# Transfer length of a wrap-around nanowire contact: two nodes are enough

A current enters a metal-covered stretch of nanowire and leaks into the metal through the side wall. This guide replaces the stretch by a circuit with two nodes, solves it in closed form, and compares the answer with a ladder of many small cells. Pause at each **Predict** and write down your answer before reading on.

## 1. Premises and conventions

The system is a model of a doped oxide-semiconductor nanowire with a metal sleeve.

- The wire is a cylinder of radius $r$ and uniform, isotropic resistivity $\rho$. The sleeve covers its whole circumference from $x=0$ to $x=L$.
- The metal is an equipotential, taken as zero. $V(x)$ is the wire potential relative to it.
- The interface is linear: the current density through it is $V/\rho_c$, where $\rho_c$ is the specific contact resistivity (resistance times area).
- The potential is uniform over each cross-section. Section 6 finds what this requires.
- Current enters at $x=0$. No current crosses the end face at $x=L$.

$I(x)$ is the current along the wire, positive towards larger $x$. The contact resistance is $R_c=V(0)/I(0)$.

**Predict:** which part of the geometry sets the resistance along the wire, and which part sets the leakage into the metal?

The cross-section sets the first and the circumference the second. Per unit length, the series resistance and the leakage conductance are

$$R'=\frac{\rho}{\pi r^2},\qquad G'=\frac{2\pi r}{\rho_c}.$$

Ohm's law and current conservation in a thin slice give

$$\frac{dV}{dx}=-R'I,\qquad \frac{dI}{dx}=-G'V .$$

Differentiating the first equation and inserting the second gives $V''=R'G'V=V/L_T^2$, with the transfer length

$$L_T=\frac{1}{\sqrt{R'G'}}=\sqrt{\frac{\rho_c r}{2\rho}} .$$

Two abbreviations shorten the rest:

$$a=\frac{L}{L_T},\qquad Z=R'L_T=\frac{1}{G'L_T}=\frac{\rho_c}{2\pi r L_T}.$$

## 2. Eliminate everything between the ends

Call the end potentials $V_0=V(0)$ and $V_1=V(L)$. The solution of $V''=V/L_T^2$ with these end values is

$$V(x)=\frac{V_0\sinh\!\big((L-x)/L_T\big)+V_1\sinh(x/L_T)}{\sinh a}.$$

**Predict:** the currents at the two ends are linear in $V_0$ and $V_1$. What is the smallest resistor circuit that could reproduce them?

Use $I=-V'/R'$ at $x=0$:

$$I(0)=\frac{V_0\cosh a-V_1}{Z\sinh a}
=\frac{V_0-V_1}{Z\sinh a}+\frac{\cosh a-1}{Z\sinh a}\,V_0 .$$

The first term is a current through a resistor joining the two nodes. The second is a current from node 0 to the metal. Since $(\cosh a-1)/\sinh a=\tanh(a/2)$, the resistors are

$$S=Z\sinh a\quad\text{(node to node)},\qquad P=\frac{Z}{\tanh(a/2)}\quad\text{(node to metal)}.$$

At the other end the same step gives $I(L)=(V_0-V_1)/S-V_1/P$, so node 1 has an equal resistor $P$ to the metal. The circuit has two nodes and three resistors. It reproduces both end currents for every pair $V_0,V_1$, with no approximation beyond the premises of Section 1.

## 3. Solve the two-node model

No current leaves through the end face, so $I(L)=0$. Kirchhoff's current law at the two nodes reads

$$\frac{1}{Z\sinh a}\begin{pmatrix}\cosh a&-1\\-1&\cosh a\end{pmatrix}\begin{pmatrix}V_0\\V_1\end{pmatrix}=\begin{pmatrix}I(0)\\0\end{pmatrix}.$$

**Predict:** what does the second row say about the potential at the closed end?

It gives $V_1=V_0/\cosh a$. Insert this in the first row:

$$I(0)=\frac{V_0}{Z\sinh a}\left(\cosh a-\frac{1}{\cosh a}\right)=\frac{V_0}{Z}\tanh a .$$

Therefore

$$\boxed{R_c=Z\coth a=\frac{\rho_c}{2\pi r L_T}\coth\frac{L}{L_T}}$$

**Predict:** what remains of this formula when the sleeve is very short, and when it is very long?

For small $a$, $\coth a=1/a+a/3+\dots$, and hence

$$R_c=\frac{\rho_c}{2\pi rL}+\frac{R'L}{3}+\dots$$

The leading term is the contact resistivity divided by the covered area. The next term is one third of the end-to-end resistance of the covered wire. For $a\to\infty$, $\coth a\to1$ and $R_c\to Z$, so further length then leaves the resistance unchanged.

The short- and long-contact limits cross at $L=L_T$, where the full resistance is still 1.31 times $Z$. The plot shows $R_c/Z$ against the reduced length $a$, with $r$, $\rho$ and $\rho_c$ held fixed so that only the sleeve length varies. Adding the term $a/3$ brings the short-contact expansion close to the full curve up to about this crossing, but for long sleeves the two-term sum turns upwards while the full result levels off at $Z$.

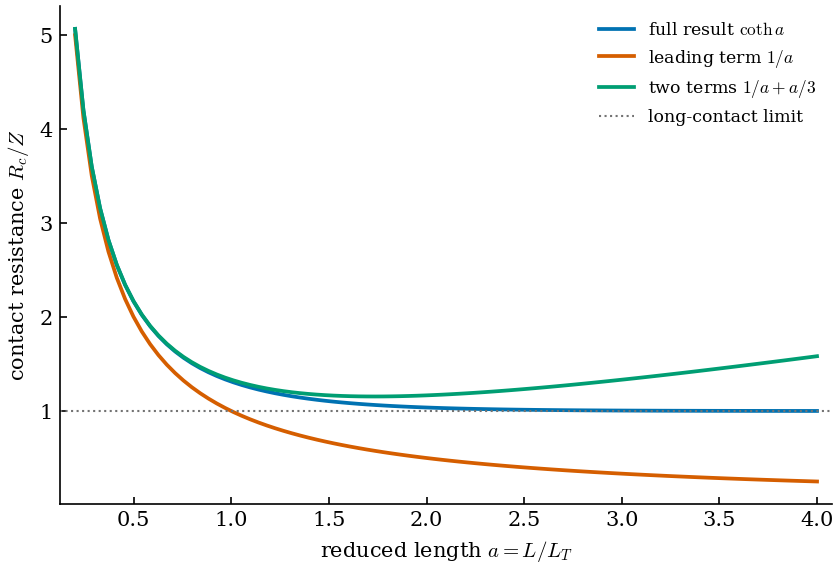

## 4. Put in numbers

Take $r=$ 50 nm and $L=$ 800 nm, with an assumed wire resistivity $\rho=$ 0.01 Ω cm and an assumed contact resistivity $\rho_c=$ 10⁻⁵ Ω cm². The results belong to this model.

| Quantity | Value |
|---|---|
| Transfer length $L_T$ | 500 nm |
| Reduced length $a=L/L_T$ | 1.60 |
| Long-contact resistance $Z$ | 6370 Ω |
| Node-to-node resistor $S$ | 1.51 × 10⁴ Ω |
| Each node-to-metal resistor $P$ | 9590 Ω |
| Potential ratio $V_1/V_0$ | 0.388 |
| Contact resistance $R_c$ | 6910 Ω |

You can check the last row with a series-parallel reduction. From node 0, one path to the metal is $P$ and the other is $S+P$, so

$$R_c=\frac{P(S+P)}{S+2P}.$$

## 5. Compare with a ladder of small cells

The resistors $S$ and $P$ contain hyperbolic functions. Suppose you had used the plain totals instead: $R'L=Za$ between the nodes, and half of the leakage conductance at each node, which is a resistor $2/(G'L)=2Z/a$.

**Predict:** would the plain circuit give too much or too little resistance?

For $a>0$, $\sinh a>a$ and $\tanh(a/2)<a/2$. Both plain resistors are therefore smaller than $S$ and $P$. Lowering resistors in a passive network cannot raise its input resistance, so the plain circuit cannot overestimate $R_c$.

Now cut the covered length into $N$ equal cells and use plain resistors in each. Each cell has series resistance $s=Za/N$ and leakage conductance $g=a/(NZ)$, split equally between its two end nodes. An inner node collects two halves and obeys

$$V_{j-1}-2V_j+V_{j+1}=sg\,V_j,\qquad sg=\frac{a^2}{N^2}.$$

Try $V_j=A\cosh\big((N-j)\theta\big)$. The inner equations require $2\cosh\theta-2=sg$, which is

$$\theta=2\,\mathrm{arsinh}\frac{a}{2N}.$$

The last node has leakage $g/2$ and requires $\cosh\theta-1=sg/2$, the same condition. At the first node,

$$I=\frac{gV_0}{2}+\frac{V_0-V_1}{s}=\frac{A}{s}\big[\cosh\theta\cosh N\theta-\cosh (N-1)\theta\big]=\frac{A}{s}\sinh\theta\,\sinh N\theta .$$

Here $V_1$ is the potential of the second ladder node. Dividing $V_0=A\cosh N\theta$ by $I$ and using $\sinh\theta=(a/N)\sqrt{1+a^2/4N^2}$ gives

$$R_N=\frac{Z\coth(N\theta)}{\sqrt{1+a^2/4N^2}} .$$

**Predict:** what happens to $N\theta$ as the cells shrink?

It tends to $a$, while the square root tends to 1. Thus $R_N\to Z\coth a$, the result of the two-node model.

| Circuit | Resistance (Ω) | Shortfall from $R_c$ (%) |
|---|---|---|
| Plain ladder, $N=1$ | 5530 | 19.9 |
| Plain ladder, $N=2$ | 6460 | 6.52 |
| Plain ladder, $N=4$ | 6780 | 1.77 |
| Plain ladder, $N=8$ | 6880 | 0.453 |
| Two nodes with $S$ and $P$ | 6910 | 0 |

The first and last rows have the same number of nodes. They differ in the resistor values: $S$ and $P$ carry the effect of the eliminated interior.

## 6. What a uniform cross-section requires

Drop the uniformity premise and keep the others. Let $q$ be the distance from the axis. In the wire the potential obeys Laplace's equation, which has the solution

$$\phi(q,x)=J_0(\kappa q)\cosh\big(\kappa(L-x)\big),$$

up to a constant factor. It sends no current through the end face. At the side wall, the radial current density in the wire must equal that through the interface:

$$-\frac1\rho\frac{\partial\phi}{\partial q}\bigg|_{q=r}=\frac{\phi(r,x)}{\rho_c}
\quad\Longrightarrow\quad
u\frac{J_1(u)}{J_0(u)}=b,\qquad u=\kappa r,\quad b=\frac{\rho r}{\rho_c}.$$

The smallest positive root $u$ belongs to the slowest decay along the wire.

**Predict:** which size of $b$ makes the potential uniform across the wire?

For small $u$ the left side is $u^2/2+u^4/16+\dots$, so $u^2=2b(1-b/4+\dots)$. It follows that

$$\frac1\kappa=L_T\left(1+\frac b8+\dots\right),\qquad \frac{\phi(r,x)}{\phi(0,x)}=J_0(u)=1-\frac b2+\dots$$

The condition is $b\ll1$. Because $r^2/L_T^2=2b$, it is equivalent to $r\ll L_T$.

The resistance formula survives in this mode. Averaging $\phi$ over the cross-section and integrating the axial current density at $x=0$ produce the same factor $2J_1(u)/u$, which cancels in the ratio:

$$\frac{\langle\phi\rangle}{I}\bigg|_{x=0}=\frac{\rho}{\pi r^2\kappa}\coth(\kappa L).$$

This is the boxed result with $L_T$ replaced by $1/\kappa$ in $Z=R'L_T$ and in $a=L/L_T$. It holds when the current enters with the profile $J_0(\kappa q)$, which becomes uniform as $b\to0$.

For the model wire $b=$ 0.00500. The decay length is $1/\kappa=$ 500.31 nm, against $L_T=$ 500.00 nm, and the surface potential is 0.9975 of the axis potential.

## 7. One last prediction

Let the metal cover half of the circumference along the same length, and keep the potential uniform over each cross-section.

**Predict:** does $R_c$ double?

$G'$ is halved and $R'$ is unchanged. Hence $L_T=1/\sqrt{R'G'}$ and $Z=\sqrt{R'/G'}$ both grow by $\sqrt2$. In terms of the original $Z$ and $a$,

$$R_{\text{half}}=\sqrt2\,Z\coth\frac{a}{\sqrt2}.$$

The ratio $R_{\text{half}}/R_c$ tends to 2 for $L\ll L_T$ and to $\sqrt2$ for $L\gg L_T$. For the model wire, $R_{\text{half}}=$ 1.11 × 10⁴ Ω and the ratio is 1.61. The current compensates for part of the lost circumference by spreading farther along the sleeve.